# Carrier density and mobilities of a compensated metal from its magnetoresistance

## Problem

A Hall bar of high-purity Re at 4 K is modelled as a homogeneous, isothermal bulk metal with one electron band and one hole band. The densities $n_e$, $n_h$ and the isotropic mobilities $\mu_e,\mu_h>0$ are taken to be independent of the magnetic field. The carriers obey the classical steady-state drift equation, without orbital quantisation or surface scattering.

SI units are used, and $e>0$ is the elementary charge. The field $B$ points along $+z$ and the current flows along $x$. With $J_y=0$, the resistivities are $\rho_{xx}=E_x/J_x$ and $\rho_{yx}=E_y/J_x$.

The following readings are made for the exercise. The parameters inferred from them belong to the model and are not data on real rhenium.

| Field (T) | $\rho_{xx}$ (nΩ m) | $\rho_{yx}$ (nΩ m) |
|---|---|---|
| 0 | $\rho_0=$ 0.212 | – |
| $B_1=$ 1.00 | $\rho_1=$ 1.40 | $H_1=$ 0.276 |
| $B_2=$ 4.00 | $\rho_2=$ 19.1 | $H_2=$ 1.11 |

Each reading has an independent relative standard error $\varepsilon=$ 1 %, rounding included. All five are also proportional to the thickness of the bar, which has an independent relative standard error $\varepsilon_t=$ 3 %. The fields are taken as free of error.

**(a)** Derive $\rho_{xx}(B)$ and $\rho_{yx}(B)$, and specialise to compensation, $n_e=n_h=n$.

**(b)** Assuming compensation, infer $\mu_e$, $\mu_h$ and $n$ from $\rho_0$, $\rho_1$ and $H_1$.

**(c)** Propagate the errors to first order.

**(d)** Use the readings at $B_2$ to test the field dependence and to bound a departure from compensation.

## Solution

### (a) Resistivity of two bands

A carrier of charge $se$, with $s=+1$ for holes and $s=-1$ for electrons, drifts with the velocity

$$\mathbf v=s\mu\,(\mathbf E+\mathbf v\times\mathbf B).$$

Write vectors in the plane as complex numbers, $v=v_x+iv_y$. Then $\mathbf v\times\mathbf B$ becomes $-iBv$, so that $v=s\mu E/(1+is\mu B)$. The currents of the two bands add:

$$\frac JE=\frac{en_h\mu_h}{1+i\mu_hB}+\frac{en_e\mu_e}{1-i\mu_eB}.$$

Introduce the imbalance $\eta$ by $n_h=n(1+\eta)$ and $n_e=n(1-\eta)$, and abbreviate

$$S=\mu_h+\mu_e,\qquad D=\mu_h-\mu_e,\qquad P=\mu_e\mu_h .$$

The common denominator is $1+PB^2+iDB$, and the numerator is $ne\,(S+\eta D-2i\eta PB)$. For a current along $x$, the ratio $E/J$ equals $\rho_{xx}+i\rho_{yx}$. Hence

$$\rho_{xx}+i\rho_{yx}=\rho_0\,\frac{1+PB^2+iDB}{1-i\kappa B},\tag{1}$$

where

$$\rho_0=\frac1{ne(S+\eta D)},\qquad \kappa=\frac{2\eta P}{S+\eta D}.$$

The real part is

$$\rho_{xx}=\rho_0\,\frac{1+(P-D\kappa)B^2}{1+\kappa^2B^2}.\tag{2}$$

For $\eta\ne0$ it saturates at $\rho_0(P-D\kappa)/\kappa^2$ as $B\to\infty$. At compensation $\kappa=0$, and (1) gives

$$\boxed{\rho_{xx}=\rho_0\,(1+\mu_e\mu_hB^2)},\qquad \rho_{yx}=\rho_0DB,\qquad \rho_0=\frac1{neS}.\tag{3}$$

Under the stated premises, the transverse resistivity of the compensated metal therefore grows quadratically at every field and does not saturate.

### (b) Inversion

By (3), the readings determine the product and the difference of the mobilities:

$$P=\frac{\rho_1-\rho_0}{\rho_0B_1^2},\qquad D=\frac{H_1}{\rho_0B_1}.\tag{4}$$

This gives $P=$ 5.60 T⁻² and $D=$ 1.30 m²/(V s), where 1 T⁻¹ = 1 m²/(V s).

The numbers $\mu_h$ and $-\mu_e$ are the roots of $x^2-Dx-P=0$. Since $P>0$, one root is positive and the other negative, so the solution is unique:

$$S=\sqrt{D^2+4P},\qquad \mu_h=\frac{S+D}2,\qquad \mu_e=\frac{S-D}2,\qquad n=\frac1{e\rho_0S}.\tag{5}$$

The values are $\mu_h=$ 3.11 m²/(V s), $\mu_e=$ 1.80 m²/(V s) and $n=$ 6.00 × 10²⁷ m⁻³. The positive Hall reading identifies the holes as the more mobile carriers.

Without the Hall reading, values of $\rho_{xx}$ at any number of fields would fix $\rho_0$ and $P$ but leave $D$ open. From $S\ge2\sqrt P$ they would yield the upper bound $n\le1/(2e\rho_0\sqrt P)=$ 6.22 × 10²⁷ m⁻³.

### (c) Propagation of errors

Let $a=\delta\rho_0/\rho_0$, $b=\delta\rho_1/\rho_1$ and $c=\delta H_1/H_1$ be the relative errors of the three readings. Logarithmic differentiation of (4) gives

$$\frac{\delta P}P=k\,(b-a),\qquad \frac{\delta D}D=c-a,\qquad k=\frac{\rho_1}{\rho_1-\rho_0}=1+\frac1{PB_1^2}.$$

Both errors contain $a$, so the propagation is carried out in the independent variables $a$, $b$, $c$. The definitions of $P$ and $D$ imply

$$\frac{\delta\mu_h}{\mu_h}+\frac{\delta\mu_e}{\mu_e}=\frac{\delta P}P,\qquad \delta\mu_h-\delta\mu_e=\delta D .$$

With $r=D/S$, the solution of this linear pair is

$$\frac{\delta\mu_h}{\mu_h}=\frac{\mu_e}S\,k\,(b-a)+r\,(c-a),$$

$$\frac{\delta\mu_e}{\mu_e}=\frac{\mu_h}S\,k\,(b-a)-r\,(c-a).$$

For the density, use $S\,\delta S=D\,\delta D+2\,\delta P$ and $4P/S^2=1-r^2$ in $\delta n/n=-a-\delta S/S$:

$$\frac{\delta n}n=-a-\frac{1-r^2}2\,k\,(b-a)-r^2(c-a).$$

Here $k=$ 1.18 and $r=$ 0.265. The relative standard error of each parameter is $\varepsilon$ times the root of the sum of its squared coefficients.

| Parameter | Coefficient of $a$ | Coefficient of $b$ | Coefficient of $c$ | Standard error (%) |
|---|---|---|---|---|
| $\mu_h$ | -0.698 | 0.433 | 0.265 | 0.86 |
| $\mu_e$ | -0.480 | 0.745 | -0.265 | 0.93 |
| $n$ | -0.382 | -0.548 | -0.070 | 0.67 |

The correlation coefficient of the two mobilities is the scalar product of their coefficient rows divided by the product of the lengths of those rows. It equals 0.74.

**Thickness.** An error in the thickness makes $a=b=c$. The coefficients sum to zero for each mobility and to $-1$ for the density. The mobilities are therefore unaffected, while $\varepsilon_t$ adds in quadrature to the error of $n$. It dominates that error and raises it to 3.1 %.

**Choice of field.** For $PB_1^2\ll1$ the factor $k$ grows as $B_1^{-2}$. Readings of the same relative precision at 0.1 T would have $k=$ 18.8 and would give $\mu_e$ a standard error of 17 %.

### (d) Tests at the second field

**Quadratic law.** With $q=B_2^2/B_1^2$, equation (3) predicts

$$\rho_2^{\rm pred}=q\rho_1-(q-1)\rho_0 ,$$

which is 19.22 nΩ m. The residual $\rho_2-\rho_2^{\rm pred}$ is -0.12 nΩ m. Its standard error from the readings is

$$\varepsilon\sqrt{\rho_2^2+q^2\rho_1^2+(q-1)^2\rho_0^2},$$

or 0.30 nΩ m. The quadratic law thus holds within one standard error.

**Compensation.** Now allow $\eta\ne0$. Multiply (1) by $1-i\kappa B$ and take the imaginary part. For the Hall coefficient $R_H=\rho_{yx}/B$ this gives

$$R_H(B)=\rho_0D+\kappa\,\rho_{xx}(B).\tag{6}$$

A plot of $R_H$ against $\rho_{xx}$ is a straight line of slope $\kappa$. With $R_j=H_j/B_j$,

$$\kappa=\frac{R_2-R_1}{\rho_2-\rho_1},$$

from which the thickness cancels. Treat $\kappa$ and the reading errors as small quantities of first order, and drop their products. The definition of $\kappa$, solved for the imbalance, reads $\eta=\kappa S/(2P-\kappa D)$. To first order, then,

$$\sigma_\kappa=\frac{\varepsilon\sqrt{R_1^2+R_2^2}}{\rho_2-\rho_1},\qquad \eta=\frac{S}{2P}\,\kappa,\qquad \sigma_\eta=\frac S{2P}\,\sigma_\kappa ,$$

where $\sigma$ denotes a standard error and $S$ and $P$ are taken from (b).

The data give $\kappa=$ 8.5 × 10⁻⁵ T⁻¹ with $\sigma_\kappa=$ 2.2 × 10⁻⁴ T⁻¹, and $\eta=$ 3.7 × 10⁻⁵ with $\sigma_\eta=$ 9.7 × 10⁻⁵. The imbalance is zero within one standard error, in agreement with the premise of (b).

At the limit $|\kappa|+2\sigma_\kappa$, the saturation term $\kappa^2B_2^2$ in (2) is 4.4 × 10⁻⁶, less than a thousandth of $\varepsilon$. By (6), the same limit changes $R_H$ by 3.4 % between the two fields. For these data the Hall coefficient therefore tests compensation more sharply than the absence of saturation does.

The test of compensation by (6) is shown in the plot of $R_H(B)$ for the inferred $\kappa$ and for $\kappa\pm2\sigma_\kappa$, with $\rho_{xx}$ from (2) and with $\rho_0$, $P$ and $D$ held at their values in (b). At compensation $R_H$ stays at $\rho_0D=$ 0.276 nΩ m/T, whereas a small imbalance bends it almost quadratically in $B$, upward for excess holes and downward for excess electrons. The two readings differ by only 0.54 %, less than the standard error of 1 % of either.

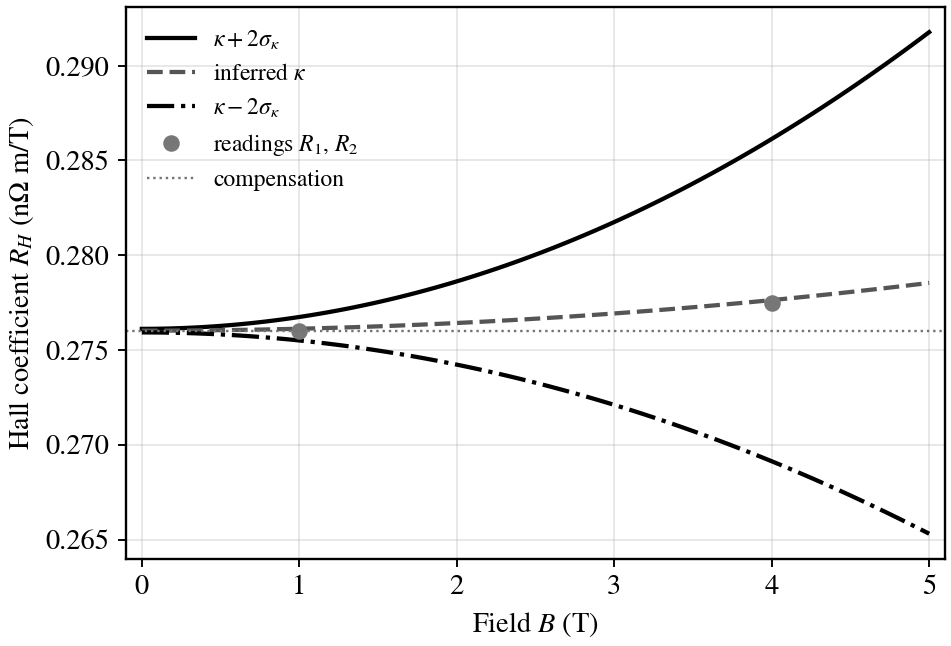

### Result

Within the compensated two-band model, with one standard error:

- $\mu_h=$ (3.106 ± 0.027) m²/(V s);
- $\mu_e=$ (1.804 ± 0.017) m²/(V s);
- $n=$ 6.00 × 10²⁷ m⁻³, with a relative error of 3.1 %.

When the densities are allowed to differ, the data bound $|n_h-n_e|/(n_h+n_e)$ by $|\eta|+2\sigma_\eta=$ 2.3 × 10⁻⁴.